# Low-frequency thermal noise of a structurally damped flexure: limits and scaling

## Premises and spectrum

I model the flexure of an optical accelerometer as one spring that carries a mass $m$. With time dependence $e^{+i\omega t}$ and $\omega=2\pi f>0$, the spring constant is $k(1+i\phi)$. Here $k$ and $\phi$ are constant over the band, and $\phi$ is the tangent of the loss angle. The displacement $x$ is measured relative to the frame. Its response to a force is

$$\chi(\omega)=\frac{1}{k-m\omega^2+ik\phi},\qquad -\operatorname{Im}\chi=\frac{k\phi}{(k-m\omega^2)^2+k^2\phi^2}.$$

I use one-sided spectra per hertz, so that the variance is $\int S_x\,df$ over positive $f$. For a spring in thermal equilibrium at temperature $T$, the classical fluctuation-dissipation theorem reads $S_x=-(4k_BT/\omega)\operatorname{Im}\chi$, hence

$$S_x(f)=\frac{4k_BT\,k\phi}{\omega\left[(k-m\omega^2)^2+k^2\phi^2\right]}.$$

I check the prefactor on a viscous damper $c$, for which $k\phi$ is replaced by $c\omega$. The integral of that spectrum over positive $f$ is $k_BT/k$, as equipartition demands.

## Dimensional analysis

The quantities are $S_x$, $k_BT$, $k$, $m$, $\omega$ and $\phi$. Length enters $S_x$ and $k_BT$ alone, squared in both, so $S_x$ must be proportional to $k_BT$. Mass and time then leave two free groups, $\phi$ and $r=m\omega^2/k=(\omega/\omega_0)^2$, with $\omega_0=\sqrt{k/m}=2\pi f_0$. The spectrum takes the form

$$S_x=\frac{4k_BT}{k\omega}\,g(r,\phi),\qquad g=\frac{\phi}{(1-r)^2+\phi^2}.$$

## Small and large $r$

For small $r$ I write the denominator of $g$ as $(1+\phi^2)-2r+r^2$ and expand:

$$S_x=\frac{4k_BT\,\phi}{k\omega(1+\phi^2)}\left[1+\frac{2r}{1+\phi^2}+O(r^2)\right].$$

This is the $1/f$ law. For $\phi\ll1$ its coefficient becomes $4k_BT\phi/(k\omega)$, with a relative correction $-\phi^2$.

For large $r$ I take out $r^2$ instead:

$$S_x=\frac{4k_BT\,k\phi}{m^2\omega^5}\left[1+\frac{2}{r}+O(r^{-2})\right].$$

The two leading terms cross at $r=\sqrt{1+\phi^2}$, that is, at $f=f_0(1+\phi^2)^{1/4}$.

The full spectrum exceeds the $1/f$ law by a fraction $\varepsilon$ when $(1-r)^2+\phi^2=(1+\phi^2)/(1+\varepsilon)$. The lower root is

$$r_\varepsilon=1-\sqrt{\frac{1-\varepsilon\phi^2}{1+\varepsilon}},\qquad \varepsilon\phi^2<1.$$

## Small and large $\phi$

At fixed $r\neq1$,

$$g=\frac{\phi}{(1-r)^2}\left[1-\frac{\phi^2}{(1-r)^2}+\dots\right]\quad(\phi\to0),$$

$$g=\frac1\phi\left[1-\frac{(1-r)^2}{\phi^2}+\dots\right]\quad(\phi\to\infty).$$

The leading terms cross at $\phi=|1-r|$. Since $\partial g/\partial\phi$ has the sign of $(1-r)^2-\phi^2$, the noise at that frequency is also largest there. Below this value a smaller loss lowers the noise; above it a larger loss does.

At resonance the small-$\phi$ expansion breaks down, because $1-r$ vanishes. I set $\omega=\omega_0(1+\phi y/2)$ and keep $y$ fixed:

$$S_x=\frac{4k_BT}{k\omega_0\phi}\left[\frac{1}{1+y^2}-\frac{\phi\,y(1+2y^2)}{2(1+y^2)^2}+O(\phi^2)\right].$$

The half-height points are $y=\pm1$ to leading order, so the peak has a full width $\phi f_0$.

## Turning points in frequency and stiffness

Setting $\partial S_x/\partial\omega=0$ gives $5r^2-6r+1+\phi^2=0$, so

$$r_\pm=\frac{3\pm\sqrt{4-5\phi^2}}{5}.$$

For $\phi<2/\sqrt5$ the spectrum has a minimum at $r_-$ and a maximum at $r_+$. As $\phi\to0$ these move to $f_0/\sqrt5$ and $f_0$. For $\phi>2/\sqrt5$ the spectrum falls monotonically.

At fixed $m$, $\omega$ and $\phi$, the derivative with respect to $k$ has the sign of $m^2\omega^4-k^2(1+\phi^2)$. The noise is therefore largest at $k=m\omega^2/\sqrt{1+\phi^2}$, and both a softer and a stiffer spring lower it.

## Small and large $T$

When $\hbar$ is admitted, the symmetrised spectrum has $k_BT$ replaced by $(\hbar\omega/2)\coth(\hbar\omega/2k_BT)$. I hold $k$ and $\phi$ fixed as $T$ changes. At high $T$ the classical result gains the factor

$$1+\frac{1}{12}\left(\frac{\hbar\omega}{k_BT}\right)^2+\dots$$

At low $T$ the replacement tends to $(\hbar\omega/2)(1+2e^{-\hbar\omega/k_BT}+\dots)$. The leading terms cross at $k_BT=\hbar\omega/2$.

The leading powers of $S_x$, with the other parameters fixed, are:

| Parameter | Small | Large | Crossover |
|---|---|---|---|
| $\omega$ | $\omega^{-1}$ | $\omega^{-5}$ | $r=\sqrt{1+\phi^2}$ |
| $m$ | $m^0$ | $m^{-2}$ | $r=\sqrt{1+\phi^2}$ |
| $k$ | $k^1$ | $k^{-1}$ | $r=\sqrt{1+\phi^2}$ |
| $\phi$, $r\ne1$ | $\phi^1$ | $\phi^{-1}$ | $\phi=\lvert1-r\rvert$ |
| $T$ | $T^0$ | $T^1$ | $k_BT=\hbar\omega/2$ |

The first and last rows describe different premises: the $\omega$ row is classical, with $\hbar\omega\ll k_BT$.

## Acceleration noise and the viscous corner

A frame acceleration $a$ acts on the mass as a force $-ma$, so $|x/a|=m|\chi|$. Dividing $S_x$ by $m^2|\chi|^2$ removes the resonance:

$$S_a=\frac{4k_BT\,k\phi}{m^2\omega}=\frac{4k_BT\,\omega_0^2\phi}{m\omega}.$$

At fixed $m$, $\phi$ and $\omega\ll\omega_0$, halving $\omega_0$ halves $\sqrt{S_a}$ and doubles $\sqrt{S_x}$.

If a viscous damper $c=m\omega_0/Q_v$ acts beside the structural loss, the imaginary part of $1/\chi$ is $k\phi+c\omega$. The force noise becomes

$$S_F=4k_BT\left(\frac{k\phi}{\omega}+c\right).$$

The terms are equal at $f_c=f_0\,\phi\,Q_v$. Both contributions to $S_x$ share the factor $|\chi|^2$, so this corner is the same in displacement. With viscous damping alone, the low-frequency limit is the white plateau $4k_BTc/k^2$.

## Numbers for a model silica flexure

I take $T=$ 300 K and assume a mass of 10 mg, a resonance $f_0=$ 500 Hz, a loss $\phi=$ 10⁻⁵ and a viscous quality factor $Q_v=$ 10⁴. The results belong to this model flexure. Its stiffness is $k=m\omega_0^2=$ 98.7 N/m.

With structural loss alone:

- At 1 Hz the $1/f$ law gives $\sqrt{S_x}=$ 0.0163 pm/√Hz.
- The full spectrum exceeds the law by 10 % at 108 Hz.
- The minimum lies at 224 Hz, and the resonance peak is 0.00500 Hz wide.
- The quantum crossover temperature at $f_0$ is 1.20 × 10⁻⁸ K.

With both losses, the viscous corner is $f_c=$ 50 Hz. The separate contributions are:

| $f$ (Hz) | Structural $\sqrt{S_x}$ (pm/√Hz) | Viscous $\sqrt{S_x}$ (pm/√Hz) | Structural $\sqrt{S_a}$ (m s⁻²/√Hz) |
|---|---|---|---|
| 1 | 0.0163 | 0.00231 | 1.61 × 10⁻⁷ |
| 10 | 0.00517 | 0.00231 | 5.10 × 10⁻⁸ |
| 100 | 0.00170 | 0.00241 | 1.61 × 10⁻⁸ |

The structural part is the larger one in the first two rows and the smaller one in the third.

Frequency $f$ is varied below the resonance in the plot of the two contributions to $\sqrt{S_x}$ and the $1/f$ law, with $T=$ 300 K, $m=$ 10 mg, $f_0=$ 500 Hz, $\phi=$ 10⁻⁵ and $Q_v=$ 10⁴ held fixed. The structural contribution follows the $1/f$ law at low frequency and crosses the nearly flat viscous one at $f_c=$ 50 Hz. Closer to the resonance both contributions rise, and the structural one departs from the law.

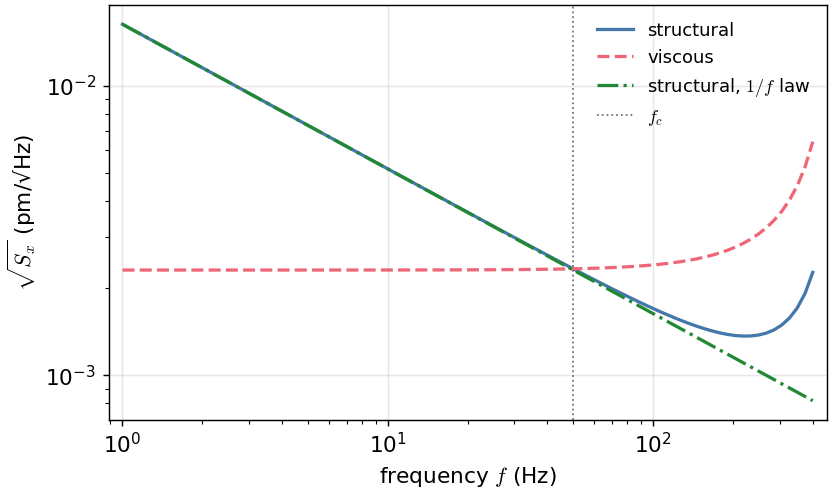

## Noise in a finite band

For structural loss alone, I integrate the low-frequency expansion from $f_1$ to $f_2$, both well below $f_0$:

$$\sigma_x^2=\frac{k_BT}{k}\,\frac{2\phi}{\pi(1+\phi^2)}\left[\ln\frac{f_2}{f_1}+\frac{f_2^2-f_1^2}{f_0^2(1+\phi^2)}+\dots\right].$$

From 0.1 Hz to 10 Hz the model gives $\sigma_x=$ 0.0351 pm. To leading order each decade adds the same variance. The logarithm diverges as $f_1\to0$, so a finite total variance requires the constant-$k$, constant-$\phi$ premise to end at some nonzero frequency. Within the band where that premise holds, a longer record raises the variance logarithmically by lowering $f_1$.